\section*{Complementary barriers of a PtSi contact on n-type and p-type silicon}

\subsection*{Problem}

A PtSi film forms a contact with an n-type silicon wafer, and an identical film forms a contact with a p-type wafer. Both are at $T=300$~K. The donor density of the first wafer and the acceptor density of the second have the same value, $N=1.0 \times 10^{17}\ \mathrm{cm^{-3}}$. Silicon has the band gap $E_g=1.12$~eV (compiled value, Wing 2021) and the static dielectric constant $\varepsilon_s/\varepsilon_0=11.7$ (compiled value, Ioffe Institute), both at this temperature.

The silicide is represented by a model metal. All parameters in the following table are assumed, so the barriers and resistivities found below belong to the model and are not measured properties of PtSi on silicon.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value \\
\hline
Work function of the metal & $W$ & $5.0$ eV \\
Electron affinity of the semiconductor & $\chi$ & $4.1$ eV \\
Thickness of the dipole layer & $\delta$ & $0.5$ nm \\
Dielectric constant of that layer & $\varepsilon_i/\varepsilon_0$ & $4$ \\
Interface-state density & $D$ & $1.0 \times 10^{14}\ \mathrm{cm^{-2}\,eV^{-1}}$ \\
Neutrality level above the valence edge & $\Phi_0$ & $0.3$ eV \\
Effective density of states, electrons & $N_c$ & $3.0 \times 10^{19}\ \mathrm{cm^{-3}}$ \\
Effective density of states, holes & $N_v$ & $1.0 \times 10^{19}\ \mathrm{cm^{-3}}$ \\
Richardson constant, electrons & $A_n$ & $100\ \mathrm{A\,cm^{-2}\,K^{-2}}$ \\
Richardson constant, holes & $A_p$ & $30\ \mathrm{A\,cm^{-2}\,K^{-2}}$ \\
\hline
\end{tabular}
\end{center}

The model rests on five premises.
\begin{enumerate}
\item The contact is planar and uniform. The metal fills $x<-\delta$, the silicon fills $x>0$, and the layer between them holds no charge.
\item The interface states lie at $x=0$. Their density $D$ per unit area and energy is constant across the gap. They are filled up to the Fermi level and carry no net charge when that level lies $\Phi_0$ above the valence-band edge.
\item The quantities $W$, $\chi$, $E_g$, $\delta$, $\varepsilon_i$, $D$ and $\Phi_0$ are the same in both contacts.
\item The dopants are fully ionised, the bulk carriers obey Boltzmann statistics, and the space charge is treated in the depletion approximation.
\item Carriers cross by thermionic emission over the maximum of their potential energy, without tunnelling. The image force is that of a conducting plane at $x=0$ facing a medium of permittivity $\varepsilon_s$. It acts on the crossing carrier and leaves the charge distribution unchanged.
\end{enumerate}

The tasks are as follows. In (b) to (d), leave the depletion charge out of the interface dipole.
\begin{enumerate}
\item[(a)] Find the condition under which the electron barrier on n-Si and the hole barrier on p-Si add up to $E_g$.
\item[(b)] Calculate both barriers before image-force lowering, and follow them as $D$ varies.
\item[(c)] Calculate the two image-force lowerings and the sum of the lowered barriers at zero bias.
\item[(d)] Find the zero-bias contact resistivities and the barrier sum that a measurement of them returns. Decide whether another work function could make both barriers small.
\item[(e)] Restore the depletion charge to the dipole and find how the sum changes.
\end{enumerate}

\subsection*{Solution}

The elementary charge $q$ is positive and $k$ is the Boltzmann constant. Barriers, band bendings and dipole steps are energies, so that a barrier in eV divided by $q$ is the same number in volts. In equilibrium one Fermi level $E_F$ runs through each contact. With $E_c(0)$ and $E_v(0)$ the band edges at the silicon surface, the barriers before lowering are
\begin{equation}
\Phi_{Bn}=\bigl[E_c(0)-E_F\bigr]_{\mathrm{n\ wafer}},\qquad
\Phi_{Bp}=\bigl[E_F-E_v(0)\bigr]_{\mathrm{p\ wafer}}.
\label{eq:def}
\end{equation}

\subsubsection*{(a) The sum rule}

\begin{quote}
\textbf{Stop and predict.} At a single interface, the distances from the Fermi level to the two band edges add up to the gap. The definitions (\ref{eq:def}) refer to two different interfaces. What must these have in common for the sum to remain $E_g$?
\end{quote}

They must have the Fermi level at the same place in the surface gap. To express this through the dipole, follow the vacuum level across the contact. At the metal surface it lies at $E_F+W$. Define the dipole step $\Delta$ as the amount by which it falls between the metal and the silicon surface. The conduction-band edge lies a further $\chi$ below it, so its height $b$ above the Fermi level is
\begin{equation}
b\equiv E_c(0)-E_F=W-\chi-\Delta .
\label{eq:b}
\end{equation}
This holds on either wafer, with the step $\Delta_n$ or $\Delta_p$ of that wafer. Since $E_v(0)=E_c(0)-E_g$,
\begin{equation}
\Phi_{Bn}=W-\chi-\Delta_n,\qquad
\Phi_{Bp}=E_g-(W-\chi-\Delta_p).
\end{equation}
On adding the two, the work function and the electron affinity cancel:
\begin{equation}
\Phi_{Bn}+\Phi_{Bp}=E_g-(\Delta_n-\Delta_p).
\label{eq:sum}
\end{equation}
For the same metal, the barriers therefore add up to $E_g$ if and only if the two dipole steps are equal. No property of the interface states entered the derivation, so the statement holds for any density of them.

\subsubsection*{(b) The barriers under pinning}

The individual barriers require the value of $\Delta$, which is set by the charge on the silicon side of the layer.

\begin{quote}
\textbf{Stop and predict.} Suppose that the Fermi level lies below the neutrality level. What sign has the charge of the interface states, and does the resulting dipole move the Fermi level towards the neutrality level or away from it?
\end{quote}

States that would be filled at neutrality are then empty, so the charge is positive. The Fermi level lies $E_g-b$ above the valence-band edge, and the interface charge per unit area is
\begin{equation}
Q_{it}=-qD\,(E_g-b-\Phi_0).
\label{eq:Qit}
\end{equation}
Let $Q_{sc}$ be the depletion charge per unit area. The metal carries $-(Q_{it}+Q_{sc})$, and by Gauss's law the layer acts as a capacitor with $C_i=\varepsilon_i/\delta$ per unit area. Positive charge on the silicon side raises the electrostatic potential there and lowers the energy of an electron, so
\begin{equation}
\Delta=\frac{q\,(Q_{it}+Q_{sc})}{C_i}.
\label{eq:Delta}
\end{equation}
A positive $Q_{it}$ thus reduces $b$ and lifts the Fermi level in the gap, towards the neutrality level. This restoring action is Fermi-level pinning.

Inserting (\ref{eq:Qit}) and (\ref{eq:Delta}) into (\ref{eq:b}) and collecting the terms in $b$ gives
\begin{equation}
b\left(1+\frac{q^2D}{C_i}\right)=W-\chi+\frac{q^2D}{C_i}\,(E_g-\Phi_0)-\frac{qQ_{sc}}{C_i}.
\end{equation}
Define the total capacitance $C$ per unit area and the pinning factor $S$ by
\begin{equation}
C=C_i+q^2D,\qquad S=\frac{C_i}{C}.
\end{equation}
The solution is then
\begin{equation}
b=S\,(W-\chi)+(1-S)(E_g-\Phi_0)-\frac{qQ_{sc}}{C}.
\label{eq:bfull}
\end{equation}
The doping enters through the last term alone. With that term left out, both wafers have the same $b$, and by (\ref{eq:b}) the same dipole step. Marking this case with a superscript zero, we have
\begin{equation}
\Phi_{Bn}^{0}=S\,(W-\chi)+(1-S)(E_g-\Phi_0),
\label{eq:n0}
\end{equation}
\begin{equation}
\Phi_{Bp}^{0}=S\,(E_g+\chi-W)+(1-S)\,\Phi_0 .
\label{eq:p0}
\end{equation}

For the numbers, one electronvolt is $q$ times one volt, so $q^2D$ has the unit $\mathrm{C\,V^{-1}\,m^{-2}}=\mathrm{F\,m^{-2}}$, as $C_i$ has. The data give
\begin{equation}
C_i=0.0708\ \mathrm{F\,m^{-2}},\qquad
q^2D=0.160\ \mathrm{F\,m^{-2}},
\end{equation}
so that $C=0.231\ \mathrm{F\,m^{-2}}$ and $S=0.307$. The barriers are
\begin{equation}
\Phi_{Bn}^{0}=0.307\times0.90\ \mathrm{eV}+0.693\times0.82\ \mathrm{eV}=0.845\ \mathrm{eV},
\end{equation}
\begin{equation}
\Phi_{Bp}^{0}=0.307\times0.22\ \mathrm{eV}+0.693\times0.30\ \mathrm{eV}=0.275\ \mathrm{eV}.
\end{equation}
The common dipole step is $\Delta=W-\chi-\Phi_{Bn}^{0}=55.5$~meV. It is positive, in agreement with $\Phi_{Bp}^{0}<\Phi_0$: the Fermi level lies below the neutrality level.

\begin{quote}
\textbf{Stop and predict.} Let $D$ grow from zero without limit. Which of $\Phi_{Bn}^{0}$, $\Phi_{Bp}^{0}$ and their sum will change?
\end{quote}

Each barrier changes, and the sum stays fixed. In the sum of (\ref{eq:n0}) and (\ref{eq:p0}) the terms with the factor $S$ give $SE_g$ and those with the factor $1-S$ give $(1-S)E_g$, so that
\begin{equation}
\Phi_{Bn}^{0}+\Phi_{Bp}^{0}=E_g\qquad\mbox{for every } D .
\label{eq:comp}
\end{equation}
The table shows this for the density of the problem, for two further assumed densities and for the two limits.

\begin{center}
\begin{tabular}{ccccc}
\hline
$D$ ($\mathrm{cm^{-2}\,eV^{-1}}$) & $S$ & $\Phi_{Bn}^{0}$ (eV) & $\Phi_{Bp}^{0}$ (eV) & Sum (eV) \\
\hline
$0$ & $1$ & $0.900$ & $0.220$ & $1.120$ \\
$1.0 \times 10^{13}$ & $0.816$ & $0.885$ & $0.235$ & $1.120$ \\
$1.0 \times 10^{14}$ & $0.307$ & $0.845$ & $0.275$ & $1.120$ \\
$1.0 \times 10^{15}$ & $0.0423$ & $0.823$ & $0.297$ & $1.120$ \\
$\infty$ & $0$ & $0.820$ & $0.300$ & $1.120$ \\
\hline
\end{tabular}
\end{center}

A sum equal to the gap is therefore no evidence of pinning, because it occurs at $D=0$ too. Pinning shows in the response to the metal: $\partial\Phi_{Bn}^{0}/\partial W=S$ and $\partial\Phi_{Bp}^{0}/\partial W=-S$.

\subsubsection*{(c) Image-force lowering}

The lowering depends on the field at the silicon surface, so we find that field first. In the neutral bulk, the majority-carrier band edge is separated from the Fermi level by
\begin{equation}
\xi_n=kT\ln\frac{N_c}{N}=0.147\ \mathrm{eV},\qquad
\xi_p=kT\ln\frac{N_v}{N}=0.119\ \mathrm{eV},
\end{equation}
where $kT=25.85$~meV. The magnitudes of the band bending are
\begin{equation}
u_n=\Phi_{Bn}^{0}-\xi_n=0.697\ \mathrm{eV},\qquad
u_p=\Phi_{Bp}^{0}-\xi_p=0.156\ \mathrm{eV}.
\label{eq:u}
\end{equation}
Both differences are positive, so both wafers are depleted at the contact.

In a depletion layer of width $w$, Gauss's law gives a field of magnitude $qN(w-x)/\varepsilon_s$. Integrating $q$ times this field from $0$ to $w$ gives $u=q^2Nw^2/(2\varepsilon_s)$. The surface field $F$, the width and the depletion charge follow:
\begin{equation}
F=\sqrt{\frac{2Nu}{\varepsilon_s}},\qquad
w=\frac{2u}{qF},\qquad
|Q_{sc}|=\varepsilon_sF=\sqrt{2\varepsilon_sNu}.
\label{eq:dep}
\end{equation}

\begin{quote}
\textbf{Stop and predict.} Electrons and holes have opposite charges, and the depletion fields in the two wafers point in opposite directions. Will the two image-force corrections cancel in the sum, or add?
\end{quote}

They add. A carrier at $x$ has an image of opposite sign at distance $2x$, which attracts it with the force $q^2/[4\pi\varepsilon_s(2x)^2]$ whatever its own sign. Bringing the carrier in from infinity gives the potential energy $-q^2/(16\pi\varepsilon_s x)$. The depletion field pushes the majority carrier away from the metal in both wafers, because charge and field reverse together.

Measure electron energies upwards from $E_F$ and hole energies downwards from it. With $\Phi_B$ the barrier before lowering, either carrier then has, for $0<x<w$, the potential energy
\begin{equation}
U(x)=\Phi_B-qFx+\frac{qFx^2}{2w}-\frac{q^2}{16\pi\varepsilon_s x}.
\label{eq:U}
\end{equation}
We take the maximum to lie at $x\ll w$, drop the quadratic term, and check this step afterwards. The condition $dU/dx=0$ becomes
\begin{equation}
qF=\frac{q^2}{16\pi\varepsilon_s x_m^2},\qquad
x_m=\sqrt{\frac{q}{16\pi\varepsilon_sF}}.
\end{equation}
At $x_m$ the field term and the image term are equal, each being $-qFx_m$. The maximum therefore lies below $\Phi_B$ by
\begin{equation}
L=2qFx_m=\sqrt{\frac{q^3F}{4\pi\varepsilon_s}}
=\left(\frac{q^6Nu}{8\pi^2\varepsilon_s^3}\right)^{1/4},
\label{eq:L}
\end{equation}
where the last form uses (\ref{eq:dep}). The effective barriers are $\Phi_{Bn}^{\mathrm{eff}}=\Phi_{Bn}^{0}-L_n$ and $\Phi_{Bp}^{\mathrm{eff}}=\Phi_{Bp}^{0}-L_p$, and (\ref{eq:comp}) gives
\begin{equation}
\Phi_{Bn}^{\mathrm{eff}}+\Phi_{Bp}^{\mathrm{eff}}=E_g-L_n-L_p .
\label{eq:effsum}
\end{equation}

\begin{quote}
\textbf{Stop and predict.} The band bending in the n-type wafer is $4.46$ times that in the p-type wafer. What is the ratio of the two lowerings?
\end{quote}

At equal doping, (\ref{eq:L}) makes it the fourth root of that number, $L_n/L_p=1.45$. For the separate values, form the two constants
\begin{equation}
\frac{qN}{\varepsilon_s}=1.55 \times 10^{-4}\ \mathrm{V\,nm^{-2}},\qquad
\frac{q}{4\pi\varepsilon_s}=0.123\ \mathrm{V\,nm}.
\end{equation}
For the n-type wafer,
\begin{equation}
F_n=\sqrt{2\times1.55 \times 10^{-4}\ \mathrm{V\,nm^{-2}}\times0.697\ \mathrm{V}}=0.0147\ \mathrm{V\,nm^{-1}},
\end{equation}
\begin{equation}
\frac{L_n}{q}=\sqrt{0.123\ \mathrm{V\,nm}\times0.0147\ \mathrm{V\,nm^{-1}}}=42.5\ \mathrm{mV}.
\end{equation}
The same steps for the p-type wafer complete the table.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & n-Si & p-Si \\
\hline
Surface field $F$ ($\mathrm{V\,nm^{-1}}$) & $0.0147$ & $0.00696$ \\
Depletion width $w$ (nm) & $94.9$ & $45.0$ \\
Position of the maximum $x_m$ (nm) & $1.45$ & $2.10$ \\
Lowering $L$ (meV) & $42.5$ & $29.3$ \\
Effective barrier (eV) & $0.802$ & $0.246$ \\
\hline
\end{tabular}
\end{center}

The sum of the effective barriers is
\begin{equation}
\Phi_{Bn}^{\mathrm{eff}}+\Phi_{Bp}^{\mathrm{eff}}
=1.120\ \mathrm{eV}-0.072\ \mathrm{eV}
=1.048\ \mathrm{eV}.
\end{equation}

To check the dropped term, note that $x_m/w$ is $0.015$ on n-Si and $0.047$ on p-Si. At $x_m$ the quadratic term of (\ref{eq:U}) equals $Lx_m/(4w)$, which is $0.16$~meV and $0.34$~meV respectively. Maximising the full expression (\ref{eq:U}) numerically gives lowerings of $42.3$~meV and $28.9$~meV, each within 1~meV of the tabulated value.

\subsubsection*{(d) What a resistivity measurement returns}

With $V$ the bias, counted positive in the forward direction of each contact, and $A$ standing for $A_n$ or $A_p$, the thermionic-emission law is
\begin{equation}
J=AT^2\exp\left(-\frac{\Phi_B^{\mathrm{eff}}(V)}{kT}\right)\left[\exp\left(\frac{qV}{kT}\right)-1\right].
\end{equation}
The contact resistivity is defined by $\rho=(dJ/dV)^{-1}$ at $V=0$.

\begin{quote}
\textbf{Stop and predict.} A bias changes the surface field and with it the lowering. Does the slope $d\Phi_B^{\mathrm{eff}}/dV$ appear in $\rho$?
\end{quote}

It does not. In the derivative of $J$ that slope multiplies the square bracket, which vanishes at $V=0$. The remaining term gives
\begin{equation}
\rho=\frac{k}{qAT}\exp\left(\frac{\Phi_B^{\mathrm{eff}}}{kT}\right),
\label{eq:rho}
\end{equation}
with the zero-bias barrier of part (c). The prefactor has the unit $\mathrm{(V\,K^{-1})/(A\,cm^{-2}\,K^{-1})}=\Omega\,\mathrm{cm^2}$, and the values are
\begin{equation}
\rho_n=2.87 \times 10^{-9}\ \Omega\,\mathrm{cm^2}\times\exp(31.02)=8.5 \times 10^{4}\ \Omega\,\mathrm{cm^2},
\end{equation}
\begin{equation}
\rho_p=9.57 \times 10^{-9}\ \Omega\,\mathrm{cm^2}\times\exp(9.52)=1.3 \times 10^{-4}\ \Omega\,\mathrm{cm^2}.
\end{equation}
A barrier extracted from a measured $\rho$ by inverting (\ref{eq:rho}) is the effective one. The measured sum is thus $E_g-L_n-L_p$, and reading it as the band gap would underestimate the gap by $71.8$~meV. Multiplying the two resistivities and using (\ref{eq:effsum}) gives
\begin{equation}
\rho_n\rho_p=\frac{k^2}{q^2A_nA_pT^2}\exp\left(\frac{E_g-L_n-L_p}{kT}\right).
\end{equation}
The lowerings divide this product by a factor of $16$. The work function and the interface-state density enter it through $L_n+L_p$ alone.

\begin{quote}
\textbf{Stop and predict.} A different work function shifts band bending from one wafer to the other. For which division of the band bending is $L_n+L_p$ largest?
\end{quote}

It is largest for equal shares. By (\ref{eq:comp}) and (\ref{eq:u}), the total $u_n+u_p=E_g-\xi_n-\xi_p=0.853$~eV is independent of $W$ and $D$. At equal doping both lowerings are the same concave function of $u$, proportional to $u^{1/4}$, so their sum peaks at $u_n=u_p$. There each lowering is $L_*=37.6$~meV. The larger of two numbers is at least half their sum, and hence
\begin{equation}
\max\left(\Phi_{Bn}^{\mathrm{eff}},\Phi_{Bp}^{\mathrm{eff}}\right)\geq\frac{E_g}{2}-L_*=0.522\ \mathrm{eV}.
\end{equation}
At this doping, with equal dipole steps and with both contacts depleted and described by (\ref{eq:L}), no choice of $W$ or $D$ brings both barriers below this value.

\subsubsection*{(e) The depletion charge in the dipole}

\begin{quote}
\textbf{Stop and predict.} The depletion charge is positive in the n-type wafer and negative in the p-type wafer. When it is kept in (\ref{eq:bfull}), does the sum of the barriers before image-force lowering rise above $E_g$ or fall below it?
\end{quote}

It falls below. Positive charge reduces $b$, which is the electron barrier on n-Si. Negative charge increases $b$ and so reduces $E_g-b$, the hole barrier on p-Si. Thus
\begin{equation}
\Phi_{Bn}=\Phi_{Bn}^{0}-\eta_n,\qquad
\Phi_{Bp}=\Phi_{Bp}^{0}-\eta_p,\qquad
\eta=\frac{q\,|Q_{sc}|}{C}.
\end{equation}
Comparison with (\ref{eq:sum}) shows that $\Delta_n-\Delta_p=\eta_n+\eta_p$. Identical metal and identical interface states therefore leave a difference between the two dipole steps, which is why their equality is a separate condition in part (a).

Each shift also reduces the band bending, from the value $u$ of (\ref{eq:u}) to $u-\eta$. Inserting the charge from (\ref{eq:dep}) and squaring gives
\begin{equation}
\eta^2=2\theta\,(u-\eta),\qquad
\theta=\frac{q^2\varepsilon_sN}{C^2}=0.0311\ \mathrm{meV}.
\end{equation}
The positive root is
\begin{equation}
\eta=\sqrt{\theta^2+2\theta u}-\theta ,
\end{equation}
so that $\eta_n=6.55$~meV and $\eta_p=3.09$~meV. Before image-force lowering the sum is now $1.110$~eV.

\begin{quote}
\textbf{Stop and predict.} Does very strong pinning enlarge this departure from $E_g$ or remove it?
\end{quote}

It removes it. The quadratic equation implies $\eta<\sqrt{2\theta u}$, where $u$ stays bounded and $\sqrt{\theta}$ is proportional to $1/(C_i+q^2D)$, so $\eta$ tends to zero as $D\to\infty$. By (\ref{eq:Qit}) and (\ref{eq:bfull}), the interface charge changes by $-(1-S)Q_{sc}$ when the depletion charge is included. The interface states thus compensate the fraction $1-S$ of that charge, and the fraction $S$ remains to alter the dipole. The image-force lowerings persist in this limit, because (\ref{eq:L}) depends on the band bending, which stays finite and positive.

Evaluating (\ref{eq:L}) with the band bendings $u-\eta$ gives $L_n'=42.4$~meV and $L_p'=29.1$~meV. The sum of the effective barriers becomes
\begin{equation}
\Phi_{Bn}^{\mathrm{eff}}+\Phi_{Bp}^{\mathrm{eff}}
=E_g-(\eta_n+\eta_p)-(L_n'+L_p')=1.039\ \mathrm{eV}.
\end{equation}
For the model contact, equal dipole steps give a sum of $1.12$~eV before image-force lowering, at any interface-state density, and $1.048$~eV after it, at the density of the problem. With the depletion charge included in the dipole, the sum falls short of the gap by $81.2$~meV, of which $71.5$~meV comes from the image force and $9.6$~meV from the unequal dipole steps.

The shortfall $E_g-\Phi_{Bn}^{\mathrm{eff}}-\Phi_{Bp}^{\mathrm{eff}}$ and its two parts are plotted against $D$, with $N=1.0 \times 10^{17}\ \mathrm{cm^{-3}}$, $W=5.0$~eV and the other parameters held fixed. The part $\eta_n+\eta_p$ from the unequal dipole steps is largest without pinning and falls towards zero once $q^2D$ exceeds $C_i$, at $D=4.4 \times 10^{13}\ \mathrm{cm^{-2}\,eV^{-1}}$. The image-force part $L_n'+L_p'$ is the larger throughout, changes little, and alone remains under strong pinning.

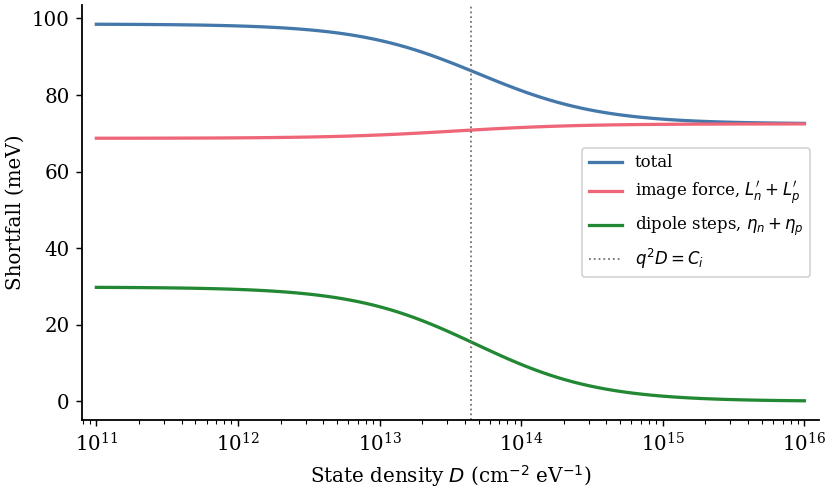

